Conventions. A film fills the plane, and r is measured from a small drive at the origin. All fields carry exp(−iΩt). The wave amplitude ψ obeys i∂ψ/∂t = ωψ + s, where ω acts as ω(k) on each plane wave and s is the drive. Damping is set to zero. The isofrequency curve is the set of k with ω(k) = Ω. Axes X, Y lie in the film, with X along the observed group velocity, and K_X, K_Y are the components of k along them.

PROBLEM 1. Where does the curve integral come from?

Reduce the double integral over k to a single integral along the isofrequency curve, and find its weight.

Solution. In Fourier space (Ω + i0 − ω(k)) ψ(k) = s(k), so

ψ(X,Y) = ∫∫ dK_X dK_Y/(2π)² · s(k) e^(i(K_X X + K_Y Y)) / (Ω + i0 − ω(k)).

Fix K_Y and let K_X = Q(K_Y) be a point of the curve where v_X = ∂ω/∂K_X is positive. Near it the denominator is −v_X (K_X − Q) + i0, so the pole sits just above the real axis. For X > 0 the contour closes upward and encloses it. Its residue, multiplied by 2πi/(2π), gives the radiated wave

ψ(X,Y) = −i ∫ dK_Y/(2π) · (s/v_X) · e^(i(Q X + K_Y Y)).

The i0 has selected waves by the sign of their group velocity, not of their wavevector. The weight 1/v_X comes from the residue at the pole.

PROBLEM 2. What is the amplitude in an ordinary direction?

Find ψ at Y = 0 and large X = r, when the curve has curvature κ ≠ 0 at the point k₀ whose normal is X.

Solution. The group velocity is the gradient of ω, hence normal to the curve, so Q′ = 0 at k₀. With q = K_Y − K_Y0,

Q = K_X0 + κq²/2 + …

The smooth factor s/v_X is taken at k₀, where v_X = v, the group speed. The remaining Gaussian integral gives

|ψ| = |s(k₀)| / ( v √(2π r |κ|) ),

with an extra phase +π/4 for κ > 0 and −π/4 for κ < 0.

Two weights appear: |κ|^(−1/2) from focusing and 1/v from Problem 1. As κ → 0 the expression diverges. The field does not; the quadratic term has vanished, and the next one must be kept.

PROBLEM 3. What replaces it at an inflection point?

Let κ = 0 at k₀, with c = Q‴(K_Y0) ≠ 0. Find the field near the X axis, its peak, and the condition for using it.

Solution. Now Q = K_X0 + cq³/6 + …, and the phase left under the integral is c r q³/6 + qY. Define

w(r) = (|c| r/2)^(1/3), t = q w.

The cubic term becomes ±t³/3 with the sign of c. Using Ai(z) = (1/2π) ∫ exp(i(t³/3 + zt)) dt over the real line,

ψ = −i (s(k₀)/v) e^(i k₀·r) · (1/w) · Ai( sgn(c) Y/w ).

The amplitude falls as r^(−1/3) and the width grows as r^(1/3). Four comments follow.

(a) Why a caustic. The phase is stationary where q² = −2Y/(c r). On one side of the axis two real rays arrive and interfere; on the other there is none. The two merge at Y = 0.

(b) The crest is not on the axis. Ai has its highest maximum at z = −1.02, so the crest is displaced by 1.02 w toward the two-ray side. Its angle from the group velocity shrinks as r^(−2/3). On the axis itself the intensity is 0.439 of the crest intensity. The full width of the main lobe at half its peak intensity is 1.63 w.

(c) The main lobe loses power without damping. Its intensity scales as w^(−2) and its width as w, so its integrated intensity falls as r^(−1/3). Restrict the curve integral of Problem 1 to a finite piece K_X = Q(K_Y) around k₀ on which v_X stays above a positive bound. By Parseval's theorem the field of this piece has ∫|ψ|² dY finite and independent of X. The missing part is therefore outside the main lobe.

(d) How far is far. Let e = Q⁗(K_Y0). The next phase term is e r q⁴/24, which equals e t⁴/(12|c|w). At t = 1 its size is

ε = |e| / (12|c|w),

and it falls as r^(−1/3). A phase term in r qⁿ scales as w^(3−n), and the relative change of the smooth factor s/v_X over q = 1/w scales as 1/w or a higher power of it, for s(k₀) ≠ 0. With n ≥ 4 all these corrections vanish as r grows, so the Airy form is the leading term at large r. The condition for using it is that they, ε included, are small. Any other point of the curve with the same direction of group velocity and nonzero curvature adds an r^(−1/2) term, which the r^(−1/3) term outgrows at large r.

PROBLEM 4. Which dispersion law does a thin magnetic film supply?

A film of thickness d is magnetised in its plane along axis 1 by a field H; axis 2 is in the plane and axis 3 is the film normal. The dynamic magnetisation m is taken as uniform through the thickness. Let φ be the angle between k and axis 1. Find ω(k).

Solution. Write the stray field as h = −∇U. For in-plane m, U″ − k²U = i k·m, where primes are derivatives across the film. The Green function is −e^(−k|z−z′|)/(2k). Averaging h over the thickness gives −P (k·m) k/k², with

P = (1/2)(k/d) ∫∫ e^(−k|z−z′|) dz dz′ = 1 − (1 − e^(−kd))/(kd).

The coefficient along axis 2 is thus P sin²φ. The three diagonal demagnetising coefficients sum to 1, so the one along axis 3 is 1 − P. The averaged coupling between axes 2 and 3 is odd across the film and vanishes.

Let M be the saturation magnetisation, A the exchange stiffness and l² = A/(μ₀M²/2). Set ω_H = γμ₀H, ω_M = γμ₀M and G = ω_H/ω_M + l²k². Linearising dM/dt = −γμ₀ M × H_eff, with γ > 0, gives

dm₂/dt = −ω_M (G + 1 − P) m₃,
dm₃/dt = +ω_M (G + P sin²φ) m₂,

and therefore

ω² = ω_M² (G + P sin²φ)(G + 1 − P).

PROBLEM 5. How is the inflection found without solving for k numerically at every angle?

Solution. G and P depend on the length of k alone, so the law can be solved for the angle instead. With u = kd and ν = Ω/ω_M,

sin²φ = S(u) = [ ν²/(G + 1 − P) − G ] / P.

The curve is then explicit, in units of 1/d:

κ₁ = u √(1 − S), κ₂ = u √S.

An inflection satisfies κ₁′κ₂″ − κ₂′κ₁″ = 0, with primes now meaning d/du. Take the unit tangent τ = (κ₁′, κ₂′)/|κ′| as the Y axis and the normal n = (−κ₂′, κ₁′)/|κ′| as the X axis, provided ω increases along n. At the inflection both n·κ′ and n·κ″ vanish, so the third derivative needs no rotation of the curve:

c = d² (n·κ‴)/|κ′|³.

At the next order the curvature of the parametrisation enters:

e = d³ [ n·κ⁗ − 6(c/d²)|κ′|² (τ·κ″) ] / |κ′|⁴.

Since ω depends on k₁² and k₂², an inflection with both components nonzero has three mirror images. They send out four beams, symmetric about axes 1 and 2.

PROBLEM 6. Which beams leave a nanoconstriction in a permalloy film?

A model permalloy film is 30 nm thick, in a field μ₀H = 50 mT, and is driven at 12 GHz. Assumed material parameters are μ₀M = 1 T, A = 10⁻¹¹ J/m and g = 2, with γ = gμ_B/ħ. The constriction enters as a drive with Gaussian profile exp(−r²/(2b²)) and assumed b = 30 nm; the film around it is taken as continuous and uniform. Find the beam direction, and the profile at 5 µm and 10 µm.

Solution. The parameters give ν = 0.429 and l = 5.01 nm. The inflection condition has a root at u = 0.611, which means a wavelength of 308 nm.

Directions. The wavevector makes 54.5° with the magnetisation. The normal n has a negative component along axis 1, and the beam makes an acute angle of 59.3° with the magnetisation axis. Wavevector and group velocity are 66.2° apart, so the crests run obliquely across the beam. The gradient of ω confirms that n points along the group velocity, with v = 2.12 km/s.

Source. The Gaussian drive has the spectrum s(k) = s(0) exp(−k²b²/2). At the inflection this leaves 0.830 of its value at k = 0.

Profile. The third derivative is c = −906 nm². Problem 3 then gives:

At r = 5 µm: w = 131 nm, crest displacement 134 nm, full width at half intensity 214 nm, ε = 0.14.

At r = 10 µm: w = 165 nm, crest displacement 169 nm, full width at half intensity 270 nm, ε = 0.11.

Because c is negative, the crest and its fringes lie on the +τ side, between the group-velocity direction and axis 2. From the first distance to the second the crest amplitude drops to 0.794 of its value; an ordinary direction would drop to 0.707.

At r = 10 µm the main lobe is lower and wider than at r = 5 µm, and its crest lies farther from the X axis. The curves show the intensity |ψ|² of the leading Airy form across the beam, for the 30 nm film at μ₀H = 50 mT and 12 GHz, relative to the crest at the shorter distance. At both distances the fringes lie at positive Y, beyond the crest, while on the other side the intensity decays without fringes.

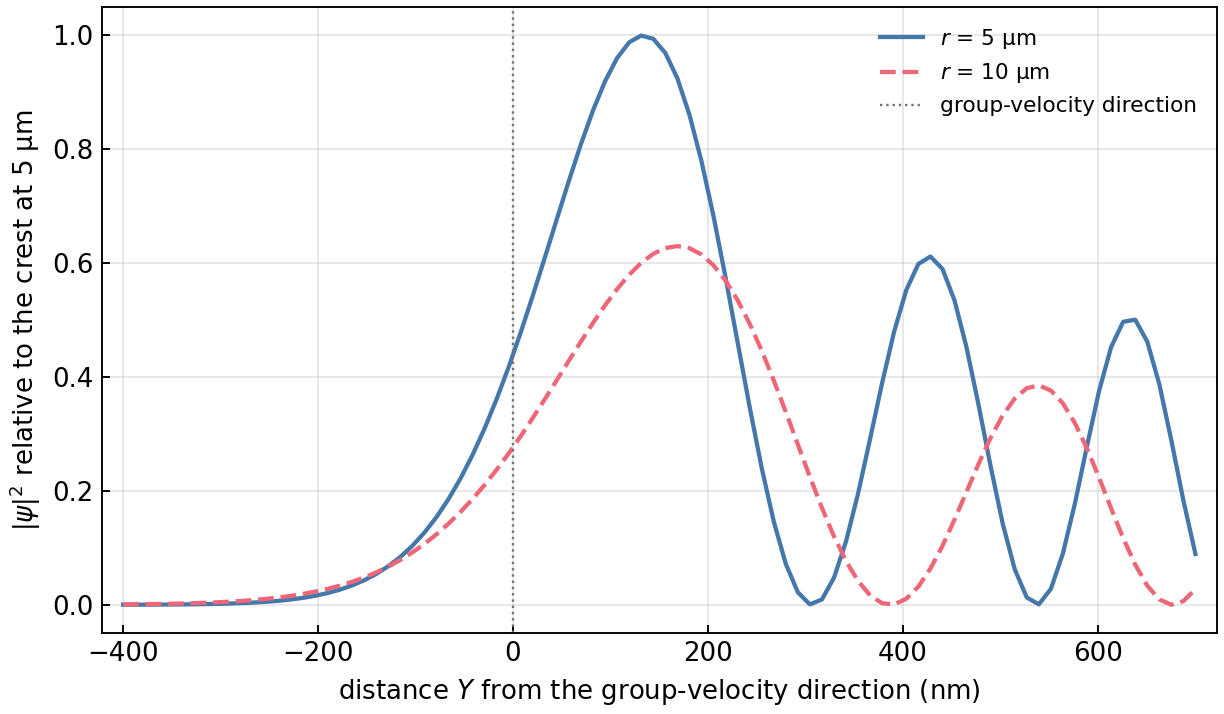

The model constriction thus emits four Airy beams of this shape, with directions set by the film, field and frequency. The drive profile enters at leading order through the single factor s(k₀).